Dear colleague,

Take one small region of a silicon ingot at a fixed temperature of 1500 K, under a constant resolved shear stress τ = 3 MPa. Its dislocations belong to one glide family and are described by one number, the density N (line length per volume). This one-variable model can be solved in closed form, and its solution contains both the early exponential growth and the slow approach to saturation.

THE MODEL

All stresses are positive magnitudes. Dislocations neither enter nor leave the region, none annihilate, and plastic flow does not relax τ. Three rules define the dynamics:

(a) The dislocations screen part of the stress. The effective stress is τₑ = τ − A√N, and the initial density N₀ satisfies 0 < A√N₀ < τ.
(b) Each dislocation glides at speed v = Bτₑ.
(c) While a line glides a distance dℓ, each unit of its length creates new length Kτₑ dℓ.

In a time dt the glide distance is Bτₑ dt, so

dN/dt = K N B (τ − A√N)².   (1)

I assume K = 3 × 10⁻⁴ m/N, B = 2 × 10⁻¹⁰ m/(s Pa) at the stated temperature, A = 4 N/m and N₀ = 100 cm⁻². The numerical results below therefore belong to this model region; they are not measured properties of silicon.

ONE VARIABLE AND ONE CLOCK

Let x = A√N/τ be the screened fraction of the stress. Then N = (τ/A)²x² and τₑ = τ(1 − x). Differentiating x gives

dx/dt = [A/(2τ√N)] dN/dt = (KBτ²/2) x(1 − x)².

The prefactor sets the clock. With

θ = 2/(KBτ²) and s = t/θ,

the equation becomes

dx/ds = x(1 − x)².   (2)

Here θ = 3.70 s, and the starting value is x₀ = 0.00133. The density at which screening would be complete is

Nₛ = (τ/A)² = 5.62 × 10⁷ cm⁻².

THE CLOSED SOLUTION

Now use the ratio of screened to effective stress,

y = A√N/τₑ = x/(1 − x).

Its inverse is x = y/(1 + y), and 1 − x = 1/(1 + y). Since dy/dx = 1/(1 − x)², equation (2) turns into

dy/ds = x = y/(1 + y).

Separating the variables gives (1 + 1/y) dy = ds, hence

y + ln y = s + y₀ + ln y₀.   (3)

Exponentiation gives y exp(y) = y₀ exp(y₀ + s). For positive z, let W(z) be the positive root w of w exp(w) = z, the Lambert function. This root is unique because w exp(w) rises steadily from zero. The solution is therefore

y(t) = W(y₀ exp(y₀ + t/θ)),
N(t) = Nₛ [y/(1 + y)]².   (4)

At t = 0 this returns y = y₀. At every finite time y is finite, so x stays below 1 and N stays below Nₛ.

COMPARISON WITH THE GENERAL LAW

The general law can also be obtained from (2) without introducing y. Partial fractions give

1/[x(1 − x)²] = 1/x + 1/(1 − x) + 1/(1 − x)²,

and integration yields

ln[x/(1 − x)] + 1/(1 − x) = KBτ²t/2 + C.   (5)

In the model, x/(1 − x) = y and 1/(1 − x) = 1 + y. The left side of (5) is thus ln y + y + 1, which is the left side of (3) plus 1. The two statements agree for all t ≥ 0, with

C = 1 + y₀ + ln y₀.

For the assumed start, C = −5.62.

An ingot divided into several regions, each obeying rules (a) to (c) without exchange, follows (5) region by region. Each region has its own constant τ, its own clock θ and its own C.

EARLY TIMES: EXPONENTIAL GROWTH

Dividing (1) by N gives the relative growth rate

d(ln N)/dt = KBτ²(1 − x)².

While x is much smaller than 1, this rate is KBτ², and N ≈ N₀ exp(KBτ²t). The density N grows at twice the rate of x, because N is proportional to x².

Equation (3) also supplies the correction factor:

N/[N₀ exp(KBτ²t)] = [(1 + y₀)/(1 + y)]² exp[−2(y − y₀)].   (6)

To first order in y and y₀, the right side is 1 − 4(y − y₀). Screening therefore lowers the density by a fraction of about four times the increase in y.

The model gives these values, with densities in cm⁻²:

t (s) | N from (4) | N₀ exp(KBτ²t)
5 | 1470 | 1490
10 | 2.06 × 10⁴ | 2.21 × 10⁴
20 | 2.03 × 10⁶ | 4.90 × 10⁶

In the last row the closed solution lies 58.7 percent below the exponential.

THE CROSSOVER

The absolute multiplication rate dN/dt is proportional to x²(1 − x)². Its derivative with respect to x is 2x(1 − x)(1 − 2x), which changes from positive to negative at x = 1/2. A region that starts below this point multiplies fastest when half of the stress is screened. At that moment N = Nₛ/4, and the peak rate is

(dN/dt)ₘₐₓ = KBτ⁴/(16A²) = 1.90 × 10⁶ cm⁻² s⁻¹.

Since x = 1/2 means y = 1, equation (3) gives the time of the peak:

t½ = θ(1 − y₀ − ln y₀) = 28.2 s.   (7)

Two changes of the starting conditions show what controls this time. With ten times the initial density and the same stress, t½ becomes 23.9 s. With twice the stress and the original initial density, it becomes 7.70 s, if K, B and A are kept fixed. The initial density enters through y₀, mainly as a logarithm when y₀ is small. The stress also changes the clock itself, since θ is proportional to 1/τ².

LATE TIMES: A POWER LAW

As s grows, (3) forces y to grow without bound. Because (ln y)/y then tends to zero, y/s tends to 1. With 1 − x = 1/(1 + y), this means

1 − x → 1/s = 2/(KBτ²t),   (8)

in the sense that the ratio of the two sides tends to 1. The decay is algebraic because the remaining stress enters twice, once in the glide speed and once in the multiplication per glide distance. Near x = 1, equation (2) reduces to d(1 − x)/ds ≈ −(1 − x)², whose solutions fall as 1/s.

The starting condition survives in the correction to this limit. From (5),

1/(1 − x) = s + C − ln y.

Since y/s tends to 1, ln y may be replaced by ln s with an error that tends to zero. The improved late form is

1 − x ≈ 1/(s + C − ln s).   (9)

The comparison for the model region is:

t (s) | 1 − x from (4) | from (8) | from (9)
60 | 0.117 | 0.0617 | 0.128
300 | 0.0141 | 0.0123 | 0.0141
2000 | 0.00189 | 0.00185 | 0.00189

At all three times, (8) lies below the closed solution, and (9) is closer to it. In the last row, (8) is still 2.20 percent low. By the relation before (9), 1/(1 − x) falls short of s by −C + ln y. The part −C is fixed by the starting condition, while ln y grows with time. In the last row −C = 5.62 and ln y = 6.27, so the logarithm is the larger part there.

The effective stress itself follows from (8):

τₑ = τ(1 − x) → 2/(KBτt).

For fixed K and B, a larger applied stress therefore leaves a smaller effective stress at the same late time. The larger stress has produced enough additional dislocations to screen more than its own increase. At t = 300 s the closed solution gives τₑ = 0.0422 MPa.

When does the region under the larger applied stress become the one with the smaller effective stress? The figure shows τₑ from the closed solution for τ = 1.5, 3 and 6 MPa, with K, B, A and N₀ = 100 cm⁻² held fixed. Each curve stays near its applied stress at first and then falls, the one for the largest stress earliest, so that the curves cross and end in reverse order.

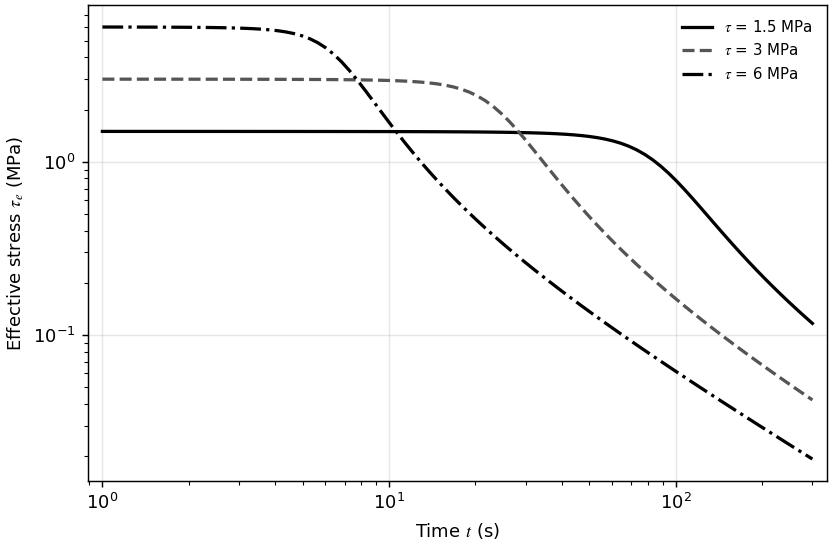

READING THE LAW FROM TWO DENSITIES

If A and τ are known, each density N measured in such a region gives a value of

y = A√N/(τ − A√N).

By (3), the quantity y + ln y plotted against time is a straight line of slope KBτ²/2. Two densities N₁ and N₂, separated by a time Δt, therefore determine the product

KB = 2[y₂ − y₁ + ln(y₂/y₁)]/(τ²Δt).   (10)

As an exercise, take two invented readings, N₁ = 10⁴ cm⁻² and N₂ = 10⁷ cm⁻², taken 20 s apart at the same τ and with the assumed A. The corresponding ratios are y₁ = 0.0135 and y₂ = 0.729. Equation (10) gives

KB = 0.0523 MPa⁻² s⁻¹.

If the same readings are treated as purely exponential growth, the formula is KB = ln(N₂/N₁)/(τ²Δt), and the result is 0.0384 MPa⁻² s⁻¹. This value is lower because the exponential formula assigns the full stress to the whole interval, whereas screening has already slowed the multiplication. The straight-line plot of y + ln y removes that bias under rules (a) to (c), and its slope can be used on both sides of the crossover.